Direction-dependent bending modulus in the blade test of (001) cubic wafers

A blade of thickness t_b, pushed between two bonded wafers, opens a crack of length L. The energy release rate G follows from L once the bending stiffness of the wafers is known. For a cubic crystal this stiffness depends on the direction in which the crack runs. The derivation below finds the modulus for cracks along <100> and <110> in a (001) wafer, and then the G that it gives.

1. Premises and conventions

• Both wafers are cubic single crystals with (001) faces, the same thickness h and the same in-plane orientation. They are linearly elastic.
• The x axis is the direction in which the crack runs, y is the in-plane direction parallel to the straight crack front, and z is the wafer normal. The angle from [100] to x is θ, so θ = 0 is <100> and θ = π/4 is <110>.
• Each wafer bends as a thin plate with small slopes. The stress σ_z and the transverse shear strains are set to zero.
• The bending is cylindrical: the deflection w depends on x alone, so that ε_y = 0 and ε_xy = 0.
• Each wafer is clamped at the crack front. The blade contact is a frictionless line at distance L from the front, and the blade stays in place while the crack length is varied.
• G is energy per unit area of bonded interface. If a surface energy γ is assigned to each of the two new faces, G = 2γ.

The compliances s₁₁, s₁₂ and s₄₄ refer to the cube axes, with s₄₄ defined by the engineering shear strain. A shear stress τ therefore gives a tensor shear strain s₄₄τ/2.

2. Compliances along the crack direction

Apply a single stress σ along x. With c = cos θ and s = sin θ, its components on the cube axes are

σ₁ = σc², σ₂ = σs², τ₁₂ = σcs.

Hooke's law for a cubic crystal then gives the strains

ε₁ = σ(s₁₁c² + s₁₂s²)
ε₂ = σ(s₁₂c² + s₁₁s²)
ε₁₂ = σs₄₄cs/2.

The strain along x is c²ε₁ + s²ε₂ + 2csε₁₂. Divided by σ, it defines the longitudinal compliance

a(θ) = s₁₁(c⁴ + s⁴) + (2s₁₂ + s₄₄)c²s².

Since c⁴ + s⁴ = 1 − 2c²s², this becomes

a(θ) = s₁₁ − 2Sc²s², with S = s₁₁ − s₁₂ − s₄₄/2.

The strain along y is s²ε₁ + c²ε₂ − 2csε₁₂. Divided by σ, it defines the transverse compliance

b(θ) = s₁₂ + 2Sc²s².

The tensor shear strain in the x, y axes is cs(ε₂ − ε₁) + (c² − s²)ε₁₂, which gives

ε_xy/σ = −(S/4) sin 4θ.

It vanishes at θ = 0 and at θ = π/4. These are the two directions treated here.

For <100>, c²s² = 0, hence

a = s₁₁, b = s₁₂.

For <110>, c²s² = 1/4, hence

a = (s₁₁ + s₁₂)/2 + s₄₄/4
b = (s₁₁ + s₁₂)/2 − s₄₄/4.

The direction-dependent Young's modulus and Poisson's ratio are

E_dir = 1/a, ν_dir = −b/a.

This ν_dir describes contraction along y, within the wafer plane. Contraction along the wafer normal has the ratio −s₁₂/a. For <110> the two ratios differ whenever S ≠ 0, and the next step shows that the in-plane ratio is the one required.

3. From Young's modulus to the bending modulus

A stress along y must now be admitted, because the condition ε_y = 0 has to be enforced. Turning the load by π/2 leaves c²s² unchanged, so a stress σ_y acts along y with the same compliance a and along x with the same compliance b.

Shear decouples for both directions. The plane containing x and z is a mirror plane of cubic elasticity when x is <100> or <110>. Reversing y changes the sign of τ_xy but leaves ε_x and ε_y unchanged, so τ_xy cannot contribute to them linearly. By the same argument σ_x and σ_y produce no ε_xy. The condition ε_xy = 0 therefore gives τ_xy = 0.

With σ_z = 0, the remaining equations are

ε_x = aσ_x + bσ_y
0 = bσ_x + aσ_y.

The second equation gives σ_y = −(b/a)σ_x = ν_dir σ_x. Inserting this in the first gives

ε_x = (a − b²/a)σ_x = [(1 − ν_dir²)/E_dir]σ_x.

The bending modulus B, defined by σ_x = Bε_x, is therefore

B = E_dir/(1 − ν_dir²).

If the condition ε_y = 0 were replaced by σ_y = 0, the first equation would give σ_x = E_dir ε_x. The factor 1/(1 − ν_dir²) is thus the stiffening caused by suppressed strain along the crack front.

4. The same modulus from the stiffnesses

Elastic data are often entered as stiffnesses C₁₁, C₁₂ and C₄₄. Inverting the cubic stiffness matrix gives

s₁₁ = (C₁₁ + C₁₂)/[(C₁₁ − C₁₂)(C₁₁ + 2C₁₂)]
s₁₂ = −C₁₂/[(C₁₁ − C₁₂)(C₁₁ + 2C₁₂)]
s₄₄ = 1/C₄₄.

A direct route starts from the strains instead. Let ε_x be imposed with ε_y = 0. The free surface condition is

σ_z = C₁₂ε_x + C₁₁ε_z = 0, so ε_z = −(C₁₂/C₁₁)ε_x.

For <100>, σ_x = C₁₁ε_x + C₁₂ε_z, and hence

B₁₀₀ = C₁₁ − C₁₂²/C₁₁.

For <110>, the imposed strain has cube-axis components ε₁ = ε₂ = ε₁₂ = ε_x/2. The stresses are

σ₁ = σ₂ = (C₁₁ + C₁₂)ε_x/2 + C₁₂ε_z
τ₁₂ = 2C₄₄ε₁₂ = C₄₄ε_x.

The stress along x is (σ₁ + σ₂)/2 + τ₁₂, so

B₁₁₀ = (C₁₁ + C₁₂)/2 + C₄₄ − C₁₂²/C₁₁.

The difference between the two directions is

B₁₁₀ − B₁₀₀ = C₄₄ − (C₁₁ − C₁₂)/2.

It vanishes when 2C₄₄ = C₁₁ − C₁₂, which is the condition of elastic isotropy.

5. Energy stored in the opened wafers

Measure z from the midplane of one wafer. Bending gives ε_x = −z w″, where a prime means d/dx, and the stress is σ_x = −Bz w″. Because ε_y = 0, the stress σ_y does no work. The elastic energy per unit wafer area is

½B(w″)² ∫ z² dz = ½D(w″)², with D = Bh³/12,

where the integral runs from −h/2 to h/2.

Put x = 0 at the crack front and x = L at the blade contact. No load acts between these points, so Dw⁗ = 0 and w is a cubic polynomial. The clamped end requires w(0) = w′(0) = 0. The contact line transmits no moment, so w″(L) = 0. Let δ be the deflection at the contact. These conditions give

w(x) = δ(3Lx² − x³)/(2L³)
w″(x) = 3δ(L − x)/L³.

The energy of one wafer per unit width is

½D ∫ (w″)² dx = (9Dδ²/2L⁶)(L³/3) = 3Dδ²/(2L³),

with the integral taken from 0 to L. The part of the wafer beyond the contact carries no load, remains straight and stores no bending energy.

The two wafers are identical, so each is deflected by δ = t_b/2. Their total energy per unit width is

U = 2 · 3D(t_b/2)²/(2L³) = 3Dt_b²/(4L³).

6. Energy release rate

With the blade fixed, the contact displacement does not change and the blade does no work as the crack advances. The energy released per unit crack area is therefore

G = −dU/dL = 9Dt_b²/(4L⁴).

Substituting D = Bh³/12 gives

G = 3Bh³t_b²/(16L⁴), with B = E_dir/(1 − ν_dir²).

At given h, t_b and L, the inferred G is proportional to B. Using the modulus of the other direction multiplies the result by the ratio of the two moduli. Conversely, if G is the same for both directions, the crack length obeys

L₁₁₀/L₁₀₀ = (B₁₁₀/B₁₀₀)^(1/4).

A difference in crack length between the two directions can therefore arise from elasticity alone, without any difference in bond energy.

7. Illustration: a (001) silicon pair opened along <100>

The compiled stiffnesses of silicon are C₁₁ = 165.64 GPa, C₁₂ = 63.94 GPa and C₄₄ = 79.51 GPa (Oses 2018, temperature not stated). The formulas above give:

Direction <100>: E_dir = 130 GPa, ν_dir = 0.279, B = 141 GPa.
Direction <110>: E_dir = 169 GPa, ν_dir = 0.0625, B = 170 GPa.

Take wafers of thickness h = 775 µm, a blade of thickness t_b = 100 µm and a crack length L = 20 mm. The slope at the blade is w′(L) = 3t_b/(4L) = 0.00375, and the thickness ratio is h/L = 0.0387.

For the crack along <100>, B₁₀₀ is the required modulus:

G = 3B₁₀₀h³t_b²/(16L⁴) = 0.769 J/m².

The corresponding surface energy per face is γ = G/2 = 0.384 J/m².

Inserting E_dir for <100> without the factor 1/(1 − ν_dir²) would give 0.709 J/m², which is 7.76 % too low. Inserting the <110> bending modulus would give 0.925 J/m², which is 20.3 % too high. If the same pair had the same G for a crack along <110>, its crack length would be 20.9 mm instead of 20 mm.

The plot below shows G against the crack length L for the two crack directions, with h = 775 µm and t_b = 100 µm held fixed. At any given L the <110> curve lies above the <100> curve by the ratio of the bending moduli. The horizontal line at G = 0.769 J/m² meets the two curves at L₁₀₀ = 20 mm and L₁₁₀ = 20.9 mm, so the same bond energy gives a longer crack along <110>.

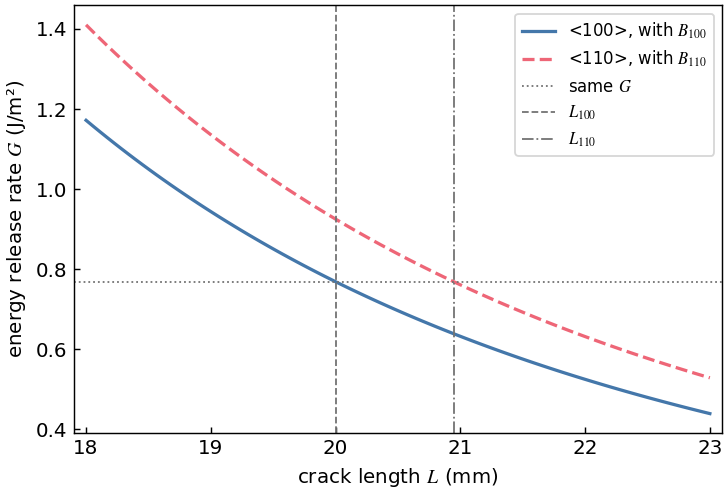

